# Generalised Förster rate between two-site segments

**Model.** I represent two parallel segments of a conjugated polymer such as P3HT by two sites each, the fewest that give a segment a bright and a dark state. All parameters are assumed, so the results are the model's. Donor sites lie at $x=0,a$, acceptor sites at $x=a,2a$ on a line a distance $R$ away. Each site has a transition dipole $\mu$ along $x$.

With site energies $E_D$, $E_A$ and intrachain coupling $-t<0$, the excitons $|\pm\rangle=(|1\rangle\pm|2\rangle)/\sqrt2$ have energies $E_D\mp t$ and $E_A\mp t$. The $+$ states are bright, with dipole $\sqrt2\,\mu$; the $-$ states are dark.

Between chains I take screened point-dipole couplings, for sites offset by $la$ along $x$:

$$j_l=\frac{\mu^2}{4\pi\varepsilon_0\varepsilon_r}\,\frac{R^2-2l^2a^2}{(R^2+l^2a^2)^{5/2}}.$$

Thus $J_{11}=J_{22}=j_1$, $J_{12}=j_2$ and $J_{21}=j_0$, donor index first. With real exciton amplitudes $c$, the couplings $V_{\alpha\beta}=\sum_{mn}c_{m\alpha}c_{n\beta}J_{mn}$ are

$$V_{\pm\pm}=j_1\pm\tfrac12(j_0+j_2),\qquad V_{+-}=-V_{-+}=\tfrac12(j_0-j_2).$$

**Line shapes.** Each segment has one classical coordinate $q$, with potential $\lambda q^2$ in the ground state and $E_\alpha+\lambda(q-1)^2$ in exciton $\alpha$. The vertical gap is $G=E_\alpha+\lambda(1-2q)$. Thermal averaging gives unit-area Gaussians of variance $2\lambda k_BT$: donor emission $F_\alpha$ centred at $E_\alpha-\lambda$, acceptor absorption $A_\beta$ at $E_\beta+\lambda$.

**Rate.** I assume golden-rule transfer, slow compared with thermalisation, so the donor populations are $p_\pm=1/(1+e^{\mp2t/k_BT})$. I write $\delta(G_D-G_A)=\int\delta(E-G_D)\,\delta(E-G_A)\,dE$. The two coordinates are independent, so the average factorises into the general statement:

$$k=\frac{2\pi}{\hbar}\sum_{\alpha\beta}p_\alpha|V_{\alpha\beta}|^2\int F_\alpha(E)A_\beta(E)\,dE.$$

Here the overlap is $S(E_\alpha-E_\beta)$, with

$$S(w)=\frac{e^{-(w-2\lambda)^2/(8\lambda k_BT)}}{\sqrt{8\pi\lambda k_BT}}.$$

With $\Delta=E_D-E_A$, I obtain

$$k=\frac{2\pi}{\hbar}\Big\{(p_+V_{++}^2+p_-V_{--}^2)S(\Delta)+V_{+-}^2\big[p_+S(\Delta-2t)+p_-S(\Delta+2t)\big]\Big\}.$$

**Supertransfer.** For $R\gg a$, expanding $j_l/j_0\simeq1-9l^2a^2/(2R^2)$ gives

$$V_{++}\simeq2j_1,\qquad V_{+-}\simeq9j_1\frac{a^2}{R^2},\qquad V_{--}\simeq\frac92j_1\frac{a^2}{R^2}.$$

The rate therefore tends to Förster's result for the bright lines, with one point dipole at each segment's centre:

$$k_F=4p_+\,\frac{2\pi}{\hbar}j_1^2S(\Delta).$$

This is $4p_+$ times the rate between two single sites at those centres. For $N_D$ and $N_A$ sites with all $J_{mn}=J$, the coupling factorises as $V=J\sum_mc_{m\alpha}\sum_nc_{n\beta}$. The Cauchy–Schwarz inequality then gives $|V|^2\le N_DN_AJ^2$, with equality for uniform amplitudes. My factor 4 is that case.

**Numbers.** At 300 K I assume $a=$ 1 nm, $\mu=$ 3 D, $\varepsilon_r=$ 3, $t=$ 100 meV and $\lambda=$ 50 meV. I choose $\Delta=2t+2\lambda=$ 300 meV, which puts the bright donor in resonance with the dark acceptor. Then $p_+=$ 0.9996 and $S(\Delta-2t)/S(\Delta)=e^{t^2/(2\lambda k_BT)}=$ 47.9. The dark share is the fraction of $k$ from channels involving a dark state.

| $R$ (nm) | $V_{++}^2/j_1^2$ | $k$ (s⁻¹) | $k/k_F$ | Dark share (%) |
|---|---|---|---|---|
| 1 | 2.17 | 5.90 × 10¹⁰ | 122 | 99.6 |
| 2 | 5.94 | 1.03 × 10⁹ | 52.0 | 97.1 |
| 5 | 3.54 | 1.45 × 10⁶ | 2.10 | 57.8 |
| 50 | 3.99 | 0.988 | 0.998 | 0.0155 |

At 1 nm, dark states carry nearly all the transfer. They are absent from the far-field spectra, and $k_F$ underestimates the rate by a factor of 122.

At large $R$, the ratio of the $+\to-$ channel to the $+\to+$ channel is

$$\frac{81}{4}\Big(\frac aR\Big)^4\frac{S(\Delta-2t)}{S(\Delta)}.$$

Hence $R>a$ does not suffice for the bright-state limit: the geometric factor must also outweigh the overlap ratio. From the full rate, the dark share falls to one half at $R=$ 5.43 nm, more than five times the segment length $a$.

This crossover from dark to bright transfer appears when $k$, its bright and dark parts and $k_F$ are plotted against $R$, at $T=$ 300 K and $\Delta=$ 300 meV with the other parameters as above. The dark channels dominate below 5.43 nm; beyond it they fall off faster than the bright channel, and $k$ approaches $k_F\propto R^{-6}$. The dip in $k_F$ at $R=\sqrt2\,a$ marks the zero of $j_1$ and is absent from the full rate.

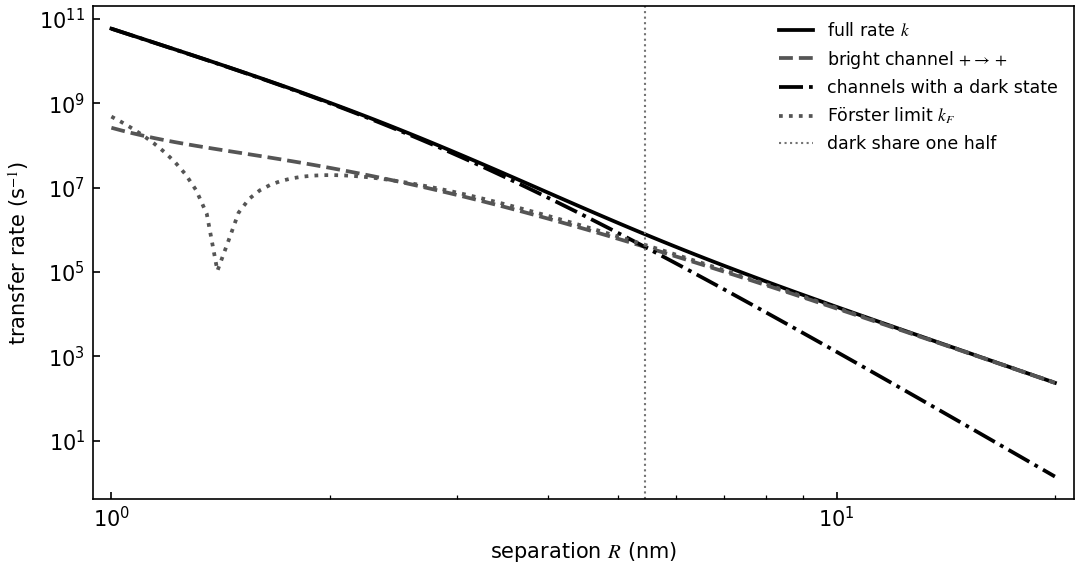

